**The two states being compared.** Two wafers carry polished oxide faces on which dishing has left parallel ridges of period $\lambda$, with wavenumber $k=2\pi/\lambda$. Each wafer is a homogeneous, isotropic, linearly elastic half-space in plane strain, with Young's modulus $E_i$ and Poisson ratio $\nu_i$. Slopes are small and the interface carries no shear. The oxide and its plasma activation enter through one quantity, the reversible work per area $W$ needed to part flat faces, and adhesive forces have zero range. We compare the separated, unstressed wafers with wafers in full contact under no net load. States of partial contact, and barriers between states, are outside this comparison.

**What "combined amplitude" means.** Let the surface heights, each measured toward the other wafer, be $A_1\cos kx$ and $A_2\cos(kx+\theta)$. After a shift of origin the gap is a constant minus $A\cos kx$, with

$$A^2=A_1^2+A_2^2+2A_1A_2\cos\theta .$$

Thus $A$ is half the peak-to-valley variation of the gap. Two faces, each dished to a peak-to-valley depth $d$ and placed recess opposite recess, have $A=d$.

**Where the stiffness comes from.** Apply a pressure $p_0\cos kx$ to one half-space, with depth $z$ and tensile stress counted positive. The biharmonic Airy function $\psi=(p_0/k^2)(1+kz)e^{-kz}\cos kx$ leaves the surface free of shear and gives

$$\sigma_{zz}=\partial_x^2\psi=-p_0(1+kz)e^{-kz}\cos kx,$$

$$\sigma_{xx}=\partial_z^2\psi=-p_0(1-kz)e^{-kz}\cos kx .$$

Hooke's law reads $E_i\varepsilon_{zz}=(1-\nu_i^2)\sigma_{zz}-\nu_i(1+\nu_i)\sigma_{xx}$. The depth integral of $\sigma_{xx}$ vanishes, so the surface moves inward by

$$u_i=-\int_0^\infty\varepsilon_{zz}\,dz=\frac{2(1-\nu_i^2)}{E_ik}\,p_0\cos kx .$$

Both wafers feel the same pressure, so their compliances add:

$$u_1+u_2=\frac{2p_0}{E_ck}\cos kx,\qquad \frac1{E_c}=\frac{1-\nu_1^2}{E_1}+\frac{1-\nu_2^2}{E_2}.$$

The gap closes everywhere when $u_1+u_2=A\cos kx$, which requires $p_0=\pi E_cA/\lambda$.

**Where the factor $4/\pi$ comes from.** The stored energy per area is half the mean product of pressure and displacement. The mean of $\cos^2kx$ supplies another half:

$$U=\frac{p_0A}{4}=\frac{\pi E_cA^2}{4\lambda}.$$

Relative to separation, full contact has the energy $U-W$ per area. It is favoured when

$$A<A_c=\sqrt{\frac{4\lambda W}{\pi E_c}} .$$

**What a measurement can determine.** A threshold amplitude fixes the ratio $W/E_c$ but neither parameter separately. To separate them, let a debonding front advance reversibly along the ridges without changing shape, with full contact ahead and complete separation behind. Each unit of area swept costs $W$ and releases $U$. The loading must therefore deliver to the front the work per area

$$G=W-bs,\qquad s=\frac{A^2}{\lambda},\qquad b=\frac{\pi E_c}{4}.$$

This is a straight line in $s$. Its intercept gives $W$, its slope gives $E_c$, and its zero $s_c=W/b$ gives $A_c=\sqrt{\lambda s_c}$.

**The data.** The following readings are made up for the exercise and rounded as data are; they describe a model system. Five plasma-activated pairs share the same unknown $W$ and $E_c$. The readings have independent, unbiased errors with standard deviations $\sigma_G$ = 4 mJ/m² and $\sigma_A$ = 0.2 nm, and the periods are taken as free of error. The last two columns are derived quantities, with $\sigma_i$ defined below.

| Pair | $\lambda$ (µm) | $A$ (nm) | $G$ (mJ/m²) | $s$ (pm) | $\sigma_i$ (mJ/m²) |
|---|---|---|---|---|---|
| 1 | 200 | 5.0 | 205 | 0.125 | 4.05 |
| 2 | 50 | 5.0 | 176 | 0.500 | 4.68 |
| 3 | 100 | 9.0 | 164 | 0.810 | 4.56 |
| 4 | 200 | 15.5 | 132 | 1.201 | 4.42 |
| 5 | 50 | 9.0 | 114 | 1.620 | 5.93 |

A sixth pair, taken as flat, has the same $E_c$ but was not activated. It gives its adhesion energy directly, $W_0$ = 80 mJ/m², with the same $\sigma_G$. We seek $W$, $E_c$ and the amplitude limit at $\lambda$ = 100 µm.

**How an amplitude error enters.** All errors are propagated to first order, and the index $i$ now labels the pairs. Errors $\delta G_i$ and $\delta A_i$ displace a point from the line by $\delta G_i+2bA_i\,\delta A_i/\lambda_i$. This displacement has the variance

$$\sigma_i^2=\sigma_G^2+\left(\frac{2bA_i\sigma_A}{\lambda_i}\right)^2 .$$

The table uses the preliminary slope $b_0=(G_1-G_5)/(s_5-s_1)$ = 60.9 GPa in this expression. An error in the weights multiplies displacements that are already of first order, so it affects the fit at second order.

**The inversion.** Set $w_i=1/\sigma_i^2$ and $S=\sum w_i$. Denote weighted means by $\bar s$ and $\bar G$, and put $Q=\sum w_i(s_i-\bar s)^2$. Minimising $\chi^2=\sum w_i(G_i-W+bs_i)^2$ gives

$$b=-\frac1Q\sum w_i(s_i-\bar s)G_i,\qquad W=\bar G+b\bar s .$$

Both $\bar G$ and $b$ are linear in the displacements. Summing squared coefficients times $\sigma_i^2$ yields $\operatorname{var}\bar G=1/S$ and $\operatorname{var}b=1/Q$. Their covariance is proportional to $\sum w_i(s_i-\bar s)$, which is zero. Hence

$$\sigma_W^2=\frac1S+\frac{\bar s^2}{Q},\qquad \sigma_{E_c}=\frac{4}{\pi\sqrt Q},\qquad \operatorname{cov}(W,b)=\frac{\bar s}{Q}.$$

The data give $\bar s$ = 0.755 pm, $\bar G$ = 164.0 mJ/m² and $b$ = 62.5 GPa. The inferred parameters, with one standard deviation, are

- $W$ = 211 ± 4 mJ/m²,
- $E_c$ = 80 ± 5 GPa.

The minimum of $\chi^2$ is 2.8, against an expectation of 3 for five points and two parameters.

**Why the two error bars cannot simply be combined.** The estimates of $W$ and $b$ have a correlation coefficient of 0.83: a steeper line also has a higher intercept, and the two changes partly cancel in $W/b$. Writing $s_c=\bar s+\bar G/b$ in terms of the uncorrelated pair gives

$$\sigma_{s_c}^2=\frac1{b^2}\left[\frac1S+\frac{(s_c-\bar s)^2}{Q}\right],\qquad \frac{\sigma_{A_c}}{A_c}=\frac{\sigma_{s_c}}{2s_c}.$$

Thus $s_c$ = 3.38 ± 0.18 pm, and at the required period

$A_c$ = 18.4 ± 0.48 nm.

Treating $W$ and $E_c$ as independent would give the larger error 0.63 nm. The zero $s_c$ lies beyond all five data points, and the extrapolation term containing $Q$ supplies 96 percent of its variance.

**What the residuals cannot reveal.** Suppose that calibration multiplies every $G$ and $\sigma_G$ by $g$, and every $A$ and $\sigma_A$ by $a$. Each $s_i$ then gains a factor $a^2$ and each $\sigma_i$ a factor $g$. The value of $\chi^2$ is unchanged, while

$$W\to gW,\qquad E_c\to\frac{g}{a^2}E_c,\qquad A_c\to aA_c .$$

The amplitude limit is therefore independent of the energy calibration, and $W$ is independent of the height calibration. Mistaking peak-to-valley values for amplitudes ($a=2$) gives an equally good fit with a quarter of the true $E_c$.

**What activation buys.** At a fixed period the modulus cancels from the ratio of the limits with and without activation, $r=\sqrt{W/W_0}$. Since the sixth reading is independent of the fit,

$$\frac{\sigma_r}{r}=\frac12\sqrt{\frac{\sigma_W^2}{W^2}+\frac{\sigma_G^2}{W_0^2}},$$

and $r$ = 1.62 ± 0.04. Without activation the limit is 11.3 nm.

Consider finally two faces dished to $d$ = 15 nm at the period 100 µm, recess opposite recess, so that $s=d^2/\lambda$ is prescribed. With activation the margin $W-bs$ has the variance $1/S+(s-\bar s)^2/Q$ and equals 70 ± 7 mJ/m². Without activation the margin $W_0-bs$ has the variance $\sigma_G^2+s^2/Q$ and equals -61 ± 10 mJ/m². Full contact is favoured over separation for the activated pair and disfavoured for the untreated pair, in each case by more than five standard deviations.

As $s=A^2/\lambda$ grows, the five readings of $G$ fall along the fitted line $W-bs$, plotted with $W$ = 211 mJ/m² and $b$ = 62.5 GPa. The curves one standard deviation above and below it spread apart beyond the data, where the line reaches zero at $s_c$ = 3.38 pm. The untreated line has the same slope but starts from $W_0$ = 80 mJ/m², so at $s=d^2/\lambda$ = 2.25 pm it is already below zero while the activated line is still above.

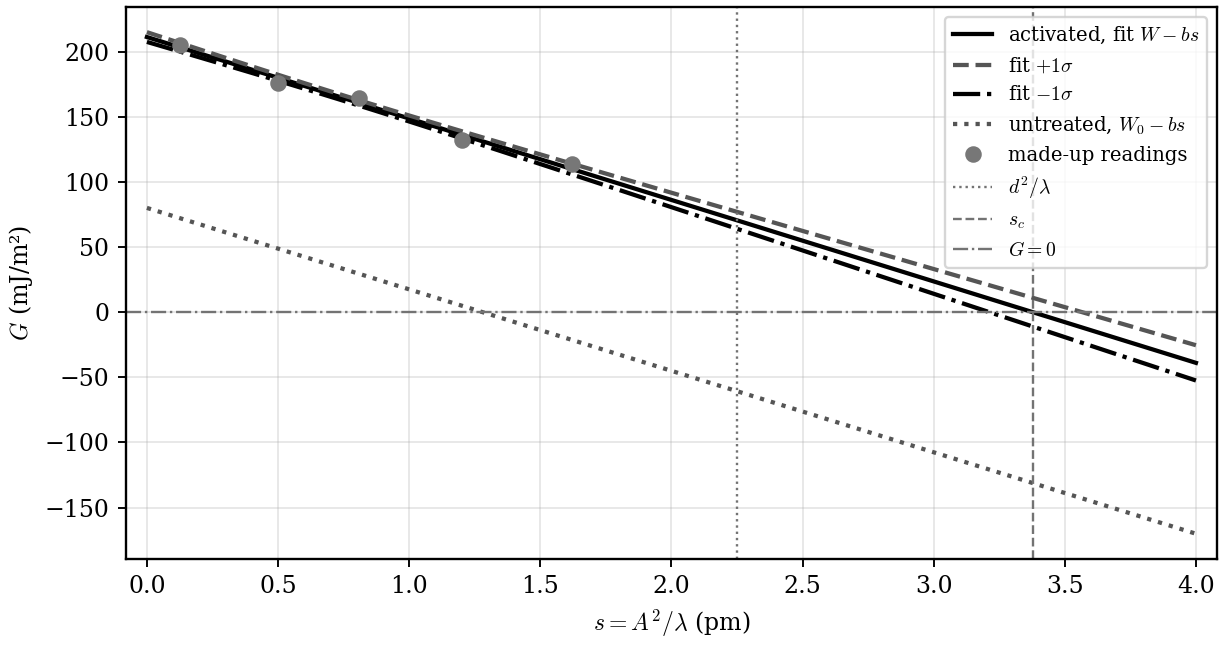

